# Residual oxide failure risk after survived pulses

A capacitor oxide has come through $N$ identical voltage pulses without breakdown. The probability that it breaks down during the next $M$ pulses follows from the distribution of its life under constant stress and a rule for adding up the stress of separate pulses. With $t_p$ the equivalent pulse width (equal to the actual width for a rectangular pulse), $\eta$ the Weibull scale and $\beta$ the Weibull slope, the result is

$$
P(M\mid N)=1-\exp\left\{-\left(\frac{t_p}{\eta}\right)^{\beta}\left[(N+M)^{\beta}-N^{\beta}\right]\right\}. \tag{1}
$$

## 1. Premises and conventions

Voltages are magnitudes, and all pulses have the same polarity. $N\ge 0$ and $M\ge 1$ are whole numbers. Breakdown is permanent, and "survived" means that no breakdown has occurred by the end of the pulse in question. The symbol $\Pr$ denotes probability, and $\ln$ is the natural logarithm.

**Premise 1, life under constant stress.** At constant voltage $V$ and temperature $\Theta$, the stress time $T$ to breakdown obeys

$$
\Pr(T>t)=\exp\left\{-\left[\frac{t}{\eta(V,\Theta)}\right]^{\beta}\right\},\qquad t\ge 0, \tag{2}
$$

with a slope $\beta>0$ that is the same at all voltages and temperatures reached in the pulse.

**Premise 2, cumulative damage.** Each capacitor has a dimensionless threshold $X$, a random number that stays fixed throughout its life and does not depend on the stress applied. Its damage is

$$
D(t)=\int_0^{t}\frac{dt'}{\eta\big(V(t'),\Theta(t')\big)}, \tag{3}
$$

and breakdown occurs when $D$ first reaches $X$.

**Premise 3, identical pulses without recovery.** Every pulse has the same history of voltage and temperature. The rest between pulses neither adds damage nor removes it.

**Premise 4, information.** The parameters $\eta$ and $\beta$ are known. At the time of the forecast, the one thing learned about the individual capacitor is that it has survived $N$ pulses.

The symbol $\eta$ without arguments means $\eta(V_0,\Theta_0)$, the scale at a reference voltage $V_0$ and a reference temperature $\Theta_0$. For a rectangular pulse at constant temperature, these are the voltage and temperature of the pulse itself.

## 2. Distribution of the threshold

Under constant stress, equation (3) gives $D(t)=t/\eta(V,\Theta)$. The capacitor is intact at time $t$ if $X>D(t)$, so that

$$
\Pr(T>t)=\Pr\left(X>\frac{t}{\eta(V,\Theta)}\right).
$$

Comparison with equation (2), with $x=t/\eta(V,\Theta)$, fixes the distribution of the threshold:

$$
\Pr(X>x)=e^{-x^{\beta}},\qquad x\ge 0. \tag{4}
$$

Voltage and temperature have dropped out. They determine how fast damage grows, while the spread between capacitors resides in $X$. The probability density of $X$ is the negative derivative of equation (4),

$$
f(x)=\beta x^{\beta-1}e^{-x^{\beta}}. \tag{5}
$$

The hazard, which is the density of breakdown per unit damage among capacitors still intact, is the ratio of equations (5) and (4):

$$
h(x)=\frac{f(x)}{\Pr(X>x)}=\beta x^{\beta-1}. \tag{6}
$$

It rises with accumulated damage for $\beta>1$, is constant for $\beta=1$ and falls for $\beta<1$.

## 3. Damage per pulse and equivalent width

By premise 3, each pulse adds the same damage $\tau$. Let the pulse last from $t=0$ to $t=t_e$. Equation (3) gives

$$
\tau=\int_0^{t_e}\frac{dt}{\eta(V(t),\Theta(t))}=\frac{t_p}{\eta},
\qquad
t_p=\int_0^{t_e}\frac{\eta}{\eta(V(t),\Theta(t))}\,dt. \tag{7}
$$

The length $t_p$ is the equivalent width: the duration of constant stress at $V_0$ and $\Theta_0$ that causes the same damage as the pulse. For a rectangular pulse at $V_0$ and $\Theta_0$ the integrand is 1, and $t_p$ equals the actual width $t_e$.

A trapezoidal pulse shows how the edges enter. Let the voltage rise linearly from zero to $V_0$ in a time $t_r$, stay at $V_0$ for a time $t_f$, and fall linearly to zero in a time $t_r$. Let the temperature be constant, and let the scale during the pulse follow

$$
\eta(V)=\eta\,e^{-\gamma(V-V_0)},\qquad \gamma>0. \tag{8}
$$

On the rising edge $V=uV_0$, where $u=t/t_r$ runs from 0 to 1. The edge contributes

$$
t_r\int_0^1 e^{-\gamma V_0(1-u)}\,du
=t_r\,\frac{1-e^{-\gamma V_0}}{\gamma V_0}
$$

to the equivalent width. The falling edge passes through the same voltages in reverse order and contributes the same amount. The flat top contributes $t_f$. Hence

$$
t_p=t_f+2t_r\,\frac{1-e^{-\gamma V_0}}{\gamma V_0}. \tag{9}
$$

Equation (8) is applied from the start to the end of each pulse; the rest is assigned zero damage by premise 3.

## 4. Conditioning on survival

After $N$ pulses the damage is $N\tau$, because equal contributions add and none is lost. The capacitor has survived them if $X>N\tau$. It also survives the next $M$ pulses if $X>(N+M)\tau$. The second event is contained in the first, since $(N+M)\tau>N\tau$. The joint probability of the two events is therefore the probability of the second, and the definition of conditional probability gives

$$
\Pr\big(X>(N+M)\tau\,\big|\,X>N\tau\big)
=\frac{\Pr(X>(N+M)\tau)}{\Pr(X>N\tau)}.
$$

Inserting equation (4) in the numerator and the denominator yields

$$
\frac{e^{-[(N+M)\tau]^{\beta}}}{e^{-(N\tau)^{\beta}}}
=e^{-H},
\qquad
H=\tau^{\beta}\left[(N+M)^{\beta}-N^{\beta}\right]. \tag{10}
$$

The failure probability is the complement,

$$
P(M\mid N)=1-e^{-H}. \tag{11}
$$

With $\tau=t_p/\eta$ this is equation (1).

The exponent $H$ is also the integral of the hazard over the damage that the next $M$ pulses will add:

$$
\int_{N\tau}^{(N+M)\tau}\beta x^{\beta-1}\,dx
=[(N+M)\tau]^{\beta}-(N\tau)^{\beta}=H. \tag{12}
$$

A forecast made before the first pulse answers a different question. The probability that a fresh capacitor survives $N$ pulses and then fails within the next $M$ is

$$
\Pr\big(N\tau<X\le(N+M)\tau\big)=e^{-(N\tau)^{\beta}}\,P(M\mid N). \tag{13}
$$

For $N\ge1$ this is smaller than $P(M\mid N)$, because it contains the probability of surviving the first $N$ pulses, $e^{-(N\tau)^{\beta}}<1$, as a factor.

## 5. Pulse-by-pulse derivation

The same result follows by advancing one pulse at a time. Setting $M=1$ and $N=k-1$ in equation (10) gives the probability that a capacitor intact before pulse $k$ is intact after it:

$$
s_k=\exp\left\{-\tau^{\beta}\left[k^{\beta}-(k-1)^{\beta}\right]\right\}. \tag{14}
$$

Survival of pulses $N+1$ to $N+M$ requires survival of each in turn. By the multiplication rule for conditional probabilities, the factors $s_k$ multiply and their exponents add:

$$
\prod_{k=N+1}^{N+M}s_k
=\exp\left\{-\tau^{\beta}\sum_{k=N+1}^{N+M}\left[k^{\beta}-(k-1)^{\beta}\right]\right\}.
$$

In the sum, the term $k^{\beta}$ of each pulse cancels the term $-(k-1)^{\beta}$ of the following pulse. The first negative term and the last positive term remain, and the sum equals $(N+M)^{\beta}-N^{\beta}$. The product is $e^{-H}$, in agreement with equation (10).

## 6. Effect of the pulses already survived

Treat $N$ as a continuous positive variable. The derivative of the bracket in equation (10) is

$$
\frac{\partial}{\partial N}\left[(N+M)^{\beta}-N^{\beta}\right]
=\beta\left[(N+M)^{\beta-1}-N^{\beta-1}\right]. \tag{15}
$$

Its sign is that of $\beta-1$, which gives three cases.

- For $\beta>1$ the risk in the next $M$ pulses grows with $N$. Survival shows that the threshold lies above $N\tau$, but the accumulated damage has moved the capacitor to a higher hazard.
- For $\beta=1$ the bracket equals $M$, and $P=1-e^{-M\tau}$ does not depend on $N$.
- For $\beta<1$ the risk falls with $N$. The early pulses remove capacitors with low thresholds, and the survivors face a lower hazard.

Bounds on $H$ follow from equation (12). For $\beta\ge1$ the hazard does not decrease across the integration range, so its values at the two ends enclose the integral:

$$
\beta M\tau^{\beta}N^{\beta-1}\le H\le \beta M\tau^{\beta}(N+M)^{\beta-1}. \tag{16}
$$

For $\beta<1$ and $N\ge1$ both inequalities are reversed. The probability is bounded in terms of $H$ by writing $1-e^{-H}=\int_0^H e^{-v}\,dv$ and using $1-v\le e^{-v}\le1$ for $v\ge0$:

$$
H-\tfrac12H^2\le P(M\mid N)\le H. \tag{17}
$$

## 7. What the absence of recovery contributes

Two alternatives to premises 2 and 3 show how much rests on them.

In the first, the damage returns to zero after each pulse while the threshold $X$ stays fixed. A capacitor that survives one pulse has $X>\tau$. Every later pulse again raises the damage from zero to $\tau$, so the capacitor survives all of them. The residual risk is zero for $N\ge1$.

In the second, the damage returns to zero and a new, independent threshold is drawn from equation (4) before each pulse. Each pulse is then survived with probability $e^{-\tau^{\beta}}$, whatever came before, and

$$
P_{\text{renew}}(M)=1-e^{-M\tau^{\beta}}. \tag{18}
$$

For $\beta>1$ and $N\ge1$ this is smaller than the risk without recovery. The proof starts from

$$
(N+M)^{\beta}-N^{\beta}=\beta\int_0^M(N+u)^{\beta-1}du
>\beta\int_0^M u^{\beta-1}du=M^{\beta}\ge M, \tag{19}
$$

where the last step uses $M\ge1$. Multiplication by $\tau^{\beta}$ gives $H>M\tau^{\beta}$, and $1-e^{-H}$ increases with $H$. The middle part of equation (19) also shows that a survivor with $\beta>1$ carries a higher risk than a fresh capacitor, for which $H=(M\tau)^{\beta}$.

## 8. Pulse budget for a permitted risk

Let $p$, with $0<p<1$, be the permitted probability of failure. Setting $P(M\mid N)=p$ in equation (11) gives $H=-\ln(1-p)$, or

$$
(N+M)^{\beta}=N^{\beta}-\tau^{-\beta}\ln(1-p).
$$

Both terms on the right are non-negative, since $\ln(1-p)<0$. Taking the root of order $\beta$ and subtracting $N$ yields

$$
M_p=\left[N^{\beta}-\left(\frac{\eta}{t_p}\right)^{\beta}\ln(1-p)\right]^{1/\beta}-N. \tag{20}
$$

Because $P(M\mid N)$ increases with $M$, the largest permitted whole number of further pulses is $M_p$ rounded down. If this number is zero, the next pulse alone exceeds the permitted risk.

The mean remaining life is a different measure. Let $a=N\tau$ be the damage at the time of the forecast. The mean of a non-negative random variable is the integral of its survival probability, so the mean remaining damage is

$$
L=\int_0^{\infty}e^{a^{\beta}-(a+y)^{\beta}}\,dy.
$$

The substitution $v=(a+y)^{\beta}$ has $dy=\beta^{-1}v^{1/\beta-1}dv$ and lower limit $a^{\beta}$. It gives

$$
L=\frac{e^{a^{\beta}}}{\beta}\,\Gamma\left(\frac1\beta,a^{\beta}\right),
\qquad
\Gamma(q,z)=\int_z^{\infty}v^{q-1}e^{-v}\,dv. \tag{21}
$$

If $J$ further pulses are survived and the following one causes breakdown, then $J\tau<X-a\le(J+1)\tau$. Averaging over survivors shows that the mean of $J$ lies between $L/\tau-1$ and $L/\tau$.

## 9. Several capacitors and parameter errors

Consider $n$ capacitors with independent thresholds, all of which have survived $N$ pulses. Each survives the next $M$ with probability $e^{-H}$, and by independence all do so with probability $e^{-nH}$. The probability of at least one failure is

$$
P_n=1-e^{-nH}. \tag{22}
$$

The effect of errors in the parameters follows from the form $H=B^{\beta}-a^{\beta}$, with $a=N\tau$ and $B=(N+M)\tau$. At fixed $t_p$, $H$ is proportional to $\eta^{-\beta}$, so

$$
\frac{\partial\ln H}{\partial\ln\eta}=-\beta. \tag{23}
$$

At fixed $\eta$ and for $N\ge1$,

$$
\frac{\partial\ln H}{\partial\ln\beta}
=\frac{\beta\left(B^{\beta}\ln B-a^{\beta}\ln a\right)}{B^{\beta}-a^{\beta}}. \tag{24}
$$

The function $x^{\beta}\ln x$ has derivative $x^{\beta-1}(1+\beta\ln x)$, which is negative for $0<x<e^{-1/\beta}$. If $B<e^{-1/\beta}$, the numerator of equation (24) is negative, and a larger slope lowers the predicted risk.

## 10. Illustration: a tantalum oxide capacitor after microsecond pulses

Take a model capacitor with a tantalum oxide dielectric. It receives trapezoidal pulses with a peak of 4 V, a flat top of 1 µs and edges of 0.1 µs each, at constant temperature. It has survived 10000 pulses, and a further 5000 are planned. The Weibull scale at the peak voltage is assumed to be 0.1 s, the slope is assumed to be 1.5, and the voltage acceleration parameter $\gamma$ is assumed to be 5 V$^{-1}$. The results belong to this model.

**Damage per pulse.** Equation (9) gives an equivalent width $t_p$ of 1.010 µs. The damage per pulse is $\tau=t_p/\eta$ = 1.010 × 10⁻⁵. The accumulated damage is $a=N\tau$ = 0.1010, and after the planned pulses it will be $B=(N+M)\tau$ = 0.1515.

**Residual risk.** Equation (10) gives

$H=B^{\beta}-a^{\beta}$ = 0.02687,

and equation (11) gives

$P(M\mid N)$ = 0.0265.

A fresh capacitor exposed to the same 5000 pulses would fail with probability 0.0113. The survivor's risk is larger by a factor of 2.35, as equation (19) requires for a slope above 1. If each pulse acted on a fully renewed capacitor, equation (18) would give a risk of 1.60 × 10⁻⁴.

The risk rises with the number of pulses already survived for the model capacitor's slope of 1.5, stays constant for $\beta=1$ and falls for the slope below 1. The curves show $P(M\mid N)$ from equation (11) for the next 5000 pulses, with the damage per pulse held at $\tau$ = 1.010 × 10⁻⁵.

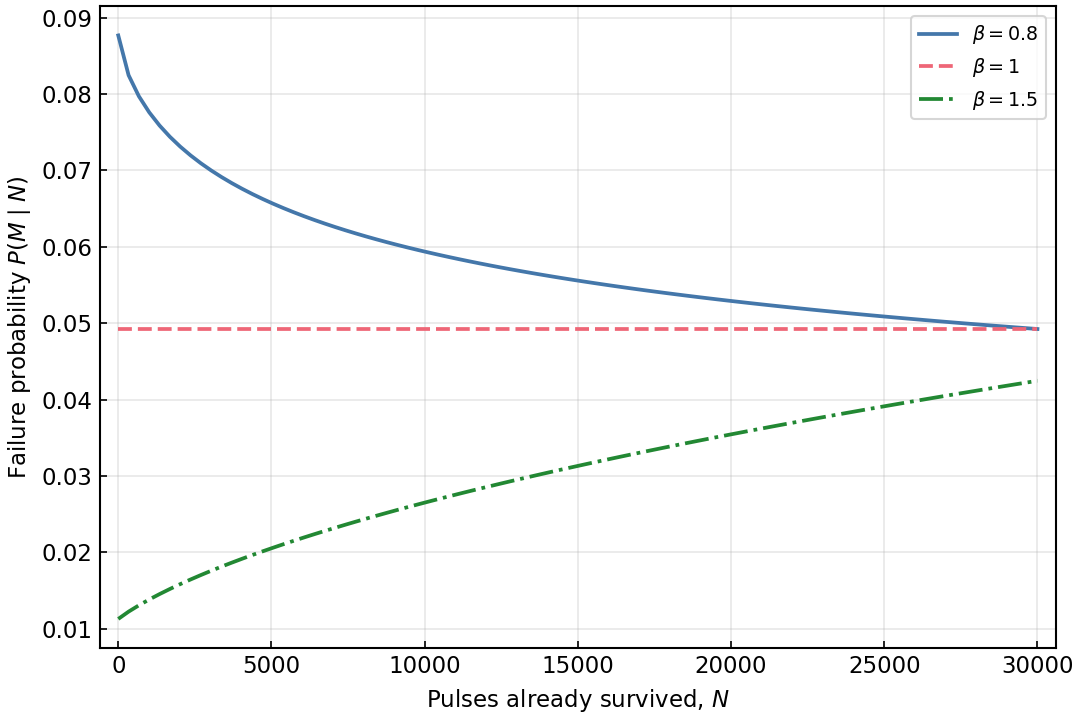

**Pulse budget.** For a permitted failure probability of 0.01, equation (20) allows 1991 further pulses. The planned number exceeds this budget. The mean remaining life from equation (21) corresponds to $L/\tau$ = 8.21 × 10⁴ pulses, so the budget is a fraction 0.024 of the mean.

**Several capacitors.** For 10 independent survivors of this kind, equation (22) gives a probability of 0.236 that at least one fails during the planned pulses.

**Parameter errors.** By equation (23), a small relative increase in $\eta$ lowers $H$ by 1.5 times that relative amount. Here $B$ lies below $e^{-1/\beta}$ = 0.513, so a larger slope also lowers the risk: equation (24) gives a logarithmic derivative of −2.10.

With these assumed parameters, the capacitor that has survived 10000 pulses therefore has a probability of 0.0265 of failing in the next 5000.